# Effective pumping speed behind a conductance

A pump and the valve in front of it act together on a chamber. The problems below find their joint pumping speed, first in symbols and then for a turbopump behind a gate valve. At each **Predict** prompt, write down an answer before reading on.

**Conventions.** The gas is ideal, has one species and one temperature $T$, and flows steadily. Walls neither store nor release gas between the chamber and the pump. The symbols are:

- $p$: pressure in the chamber, taken as a large reservoir.
- $p_i$: pressure in a second reservoir, between valve and pump.
- $Q=kT\,\dot N$: throughput, where $\dot N$ is the net number of molecules passing per unit time and $k$ is Boltzmann's constant.
- $S_0=Q/p_i$: speed of the pump, referred to the reservoir at its inlet.
- $C=Q/(p-p_i)$: conductance of the valve, referred to the reservoirs on its two sides.
- $S=Q/p$: speed delivered to the chamber, which is the quantity sought.

$S_0$ and $C$ are positive and independent of pressure. Gas returning from the pump is already subtracted in $S_0$, and the pump has zero base pressure.

## Problem 1. What stays the same along the line?

Gas leaves the chamber at pressure $p$ and reaches the pump at a lower pressure $p_i$. Decide whether the volume flow rate or the throughput is the same at both places, and find the ratio of the two volume flow rates.

**Predict.** If the pressure falls to one third, what happens to the volume that a given number of molecules fills?

### Solution

In steady flow no molecules accumulate between chamber and pump. The net rate $\dot N$ is therefore the same through every cross-section of the line. Since $T$ is the same everywhere, $Q=kT\dot N$ is the same too.

The ideal gas law gives $N$ molecules at pressure $p$ the volume $NkT/p$. The volume flow rate, expressed at the local pressure, is

$$\dot V=\frac{kT\dot N}{p}=\frac{Q}{p}.$$

At the chamber this is $S$, and at the pump it is $S_0$. Their ratio is

$$\frac{S}{S_0}=\frac{Q/p}{Q/p_i}=\frac{p_i}{p}.$$

A pressure that falls to one third triples the volume flow rate. The throughput is conserved, and the speed is not. A speed thus has a meaning once the pressure it refers to is named.

## Problem 2. Where does a conductance come from?

Two reservoirs at pressures $p_1$ and $p_2$ are joined by a thin hole of area $A$. Collisions between molecules near the hole are left out, and each reservoir has a Maxwell velocity distribution. Find the conductance of the hole for molecules of mass $m$. Then replace the hole by a valve whose two openings have area $A$, and which passes a fraction $W$ of the molecules that enter it.

**Predict.** Molecules cross in both directions without disturbing each other. Should the net flow depend on the ratio of the pressures or on their difference?

### Solution

Let $v$ be the velocity component along the normal of the hole. A reservoir of number density $n$ sends molecules through unit area at the rate

$$n\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv=n\sqrt{\frac{kT}{2\pi m}}.$$

Multiply by $A$ and by $kT$, and use $p=nkT$. The one-way throughput from a reservoir at pressure $p$ is $C_A\,p$, with

$$C_A=A\sqrt{\frac{kT}{2\pi m}}.$$

The two one-way flows subtract, so $Q=C_A(p_1-p_2)$. The difference of the pressures drives the net flow, and $C_A$ is the conductance of the hole.

For the valve, let $W$ and $W'$ be the transmitted fractions in the two directions. Then $Q=C_A(Wp_1-W'p_2)$. At equal pressures and one temperature the reservoirs are in equilibrium and $Q=0$, which requires $W=W'$. Hence

$$Q=C(p_1-p_2),\qquad C=W\,C_A.$$

Because $C_A$ contains $m$ and $T$, the values of $C$ and $S_0$ that enter one calculation must belong to the same gas and the same temperature.

## Problem 3. Join the valve to the pump

The chamber is connected through $C$ to the intermediate reservoir, and the pump draws from that reservoir with speed $S_0$. Find $S$ and the pressure ratio $p_i/p$.

**Predict.** One unknown has to disappear from the equations. Which pressure is it, and which conserved quantity removes it?

### Solution

The same throughput passes the valve and enters the pump:

$$Q=C(p-p_i)=S_0\,p_i.$$

The intermediate pressure is the unknown to remove. Solving the second equality for it gives

$$p_i=\frac{C}{S_0+C}\,p.$$

Insert this into $Q=S_0p_i$ and divide by $p$:

$$\boxed{S=\frac{S_0\,C}{S_0+C}}\qquad\text{or}\qquad\frac1S=\frac1{S_0}+\frac1C.$$

The reciprocal form also follows from adding pressure differences. The valve takes $p-p_i=Q/C$, the pump inlet stands at $p_i=Q/S_0$, and their sum is $p=Q/S$.

**Predict.** A gauge sits in the intermediate reservoir, and someone divides $Q$ by its reading. Which speed comes out?

The quotient is $Q/p_i=S_0$, the speed at the pump. It exceeds $S$ by the factor $p/p_i=1+S_0/C$. The chamber speed requires the chamber pressure.

## Problem 4. Bounds and the better upgrade

Show that $S$ lies below both $S_0$ and $C$, and that it is at least half of the smaller one. Then find which of the two elements gives the larger relative gain in $S$ for a small relative increase.

**Predict.** Let the pump speed grow without bound while the valve stays as it is. What does $S$ approach?

### Solution

Both terms on the right of $1/S=1/S_0+1/C$ are positive. Therefore $1/S$ is larger than each of them, and $S$ is smaller than both $S_0$ and $C$.

For the lower bound take $C\le S_0$. Then

$$S-\frac C2=\frac{C\,(S_0-C)}{2\,(S_0+C)}\ge 0.$$

The formula for $S$ is symmetric in its two elements, so the same argument holds with the names exchanged. Together,

$$\tfrac12\min(S_0,C)\le S<\min(S_0,C).$$

As $S_0\to\infty$ at fixed $C$, the speed $S$ tends to $C$. The pump then holds $p_i$ at zero, and the valve alone sets the flow.

For small changes, differentiate $\ln S=\ln S_0+\ln C-\ln(S_0+C)$:

$$\frac{dS}{S}=\frac{C}{S_0+C}\,\frac{dS_0}{S_0}+\frac{S_0}{S_0+C}\,\frac{dC}{C}.$$

The two weights add to 1. If $C<S_0$, the weight of the valve is the larger one. The element with the smaller value gives the larger relative gain.

## Problem 5. Remove the intermediate reservoir

Now bolt the pump directly to the valve. The valve openings and the pump inlet all have area $A$. A molecule that reaches the pump inlet is captured with probability $H$ and otherwise returns to the valve. Assume that molecules cross the joint with the same distribution of directions and positions as molecules arriving from a reservoir, so that $W$ and $H$ apply at each crossing. Find the chamber speed $S_d$ for $0<W\le1$ and $0<H\le1$.

**Predict.** Does the formula of Problem 3 survive? Test your answer on $W=1$, where the valve passes every molecule.

### Solution

With a reservoir in front of the pump, molecules strike the inlet at a rate that corresponds to the throughput $C_Ap_i$. The fraction $H$ stays in the pump, so $S_0=H\,C_A$. Problem 2 gave $C=W\,C_A$.

Follow a molecule that enters the valve from the chamber:

1. It reaches the pump with probability $W$ and is captured there with probability $H$.
2. With probability $1-H$ it is not captured and re-enters the valve.
3. The valve sends it back to the pump with probability $1-W$, or lets it through to the chamber with probability $W$.

Each further attempt at capture therefore carries a factor $(1-H)(1-W)$. The total probability of capture is a geometric series:

$$a=WH\sum_{j=0}^{\infty}\big[(1-H)(1-W)\big]^j=\frac{WH}{W+H-WH}.$$

The chamber speed is $S_d=a\,C_A$, and its reciprocal is

$$\frac1{S_d}=\frac1{S_0}+\frac1C-\frac1{C_A}.$$

For $W=1$ this gives $S_d=S_0$, as it must when the valve returns no molecule.

**Predict.** What changes in the count when the reservoir is put back?

A molecule in the intermediate reservoir strikes the valve opening and the pump inlet equally often, because their areas are equal. It leaves for good through the pump with probability $H/(W+H)$. The capture probability is then $WH/(W+H)$, which reproduces $S=S_0C/(S_0+C)$.

The direct joint thus gives the larger speed, with $1/S-1/S_d=1/C_A$. The upper bound survives, since

$$W-a=\frac{W^2(1-H)}{W+H-WH}\ge0,\qquad H-a=\frac{H^2(1-W)}{W+H-WH}\ge0.$$

Hence $S_d\le\min(S_0,C)$. Equality is reached when the element with the larger value has probability 1.

## Problem 6. A turbopump behind a gate valve

A turbopump has $S_0=$ 1000 L/s for N₂, and the gate valve in front of it has $C=$ 500 L/s for N₂. Both values refer to reservoir pressures, and 1 L is $10^{-3}$ m³. The N₂ load of the chamber is $Q=$ 10⁻⁴ Pa m³/s.

1. Find the chamber speed and both pressures, with an intermediate reservoir.
2. Compare doubling the pump speed with doubling the valve conductance.
3. Find the pump speed needed for a chamber speed of 450 L/s with the original valve.
4. Find the chamber speed for a direct joint at 300 K, with an assumed diameter of 20 cm for the valve openings and the pump inlet.

**Predict.** Use the bounds of Problem 4 to bracket the first answer before computing it.

### Solution

**Part 1.** The valve has the smaller value, so $S$ must lie between 250.0 and 500 L/s. The formula of Problem 3 gives

$$S=\frac{S_0C}{S_0+C},$$

which is **333.3 L/s**. The chamber receives a fraction 0.333 of the pump's speed.

The chamber pressure is $p=Q/S=$ 3.00 × 10⁻⁴ Pa, and the pressure at the pump is $p_i=Q/S_0=$ 1.00 × 10⁻⁴ Pa. As a check, $C(p-p_i)$ returns 1.00 × 10⁻⁴ Pa m³/s, the load that was put in.

**Predict.** Which upgrade wins, the pump or the valve?

**Part 2.** The weights from Problem 4 are 0.333 for the pump and 0.667 for the valve, which favours the valve for small changes. Doubling is a large change, so the full formula is used:

| Arrangement | $S$ in L/s | Gain factor |
|---|---:|---:|
| Original | 333.3 | 1 |
| Pump speed doubled | 400.0 | 1.20 |
| Valve conductance doubled | 500.0 | 1.50 |

Doubling the valve conductance gives the larger chamber speed.

**Part 3.** Solve $1/S=1/S_0+1/C$ for the pump speed:

$$S_0=\frac{S\,C}{C-S},\qquad S<C.$$

The target requires a pump of 4500 L/s, which is 4.50 times the original speed. The denominator $C-S$ shrinks as the target approaches the valve conductance, and the required pump speed then grows without bound.

Solving for the pump speed means reading the curve of $S$ against $S_0$ backwards from the target, here with the intermediate reservoir and the valve held at $C=$ 500 L/s. The curve flattens as it nears the valve conductance, so it meets the target of 450 L/s only at a pump speed of 4500 L/s.

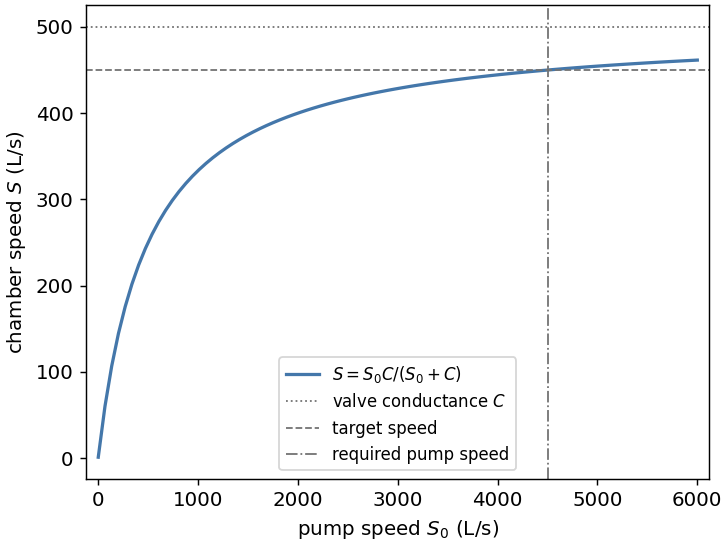

**Part 4.** For N₂ of mass 28.01 amu, the opening has $C_A=A\sqrt{kT/(2\pi m)}=$ 3740 L/s. The probabilities are $W=C/C_A=$ 0.134 and $H=S_0/C_A=$ 0.267, both below 1 as required. The formula of Problem 5 gives $S_d=$ 365.9 L/s.

This is 1.10 times the speed found with the reservoir, and it is still below the valve's 500 L/s. The value belongs to the model with the assumed diameter and the crossing rule of Problem 5. With the intermediate reservoir, to which the stated $S_0$ and $C$ refer, the chamber speed is 333.3 L/s.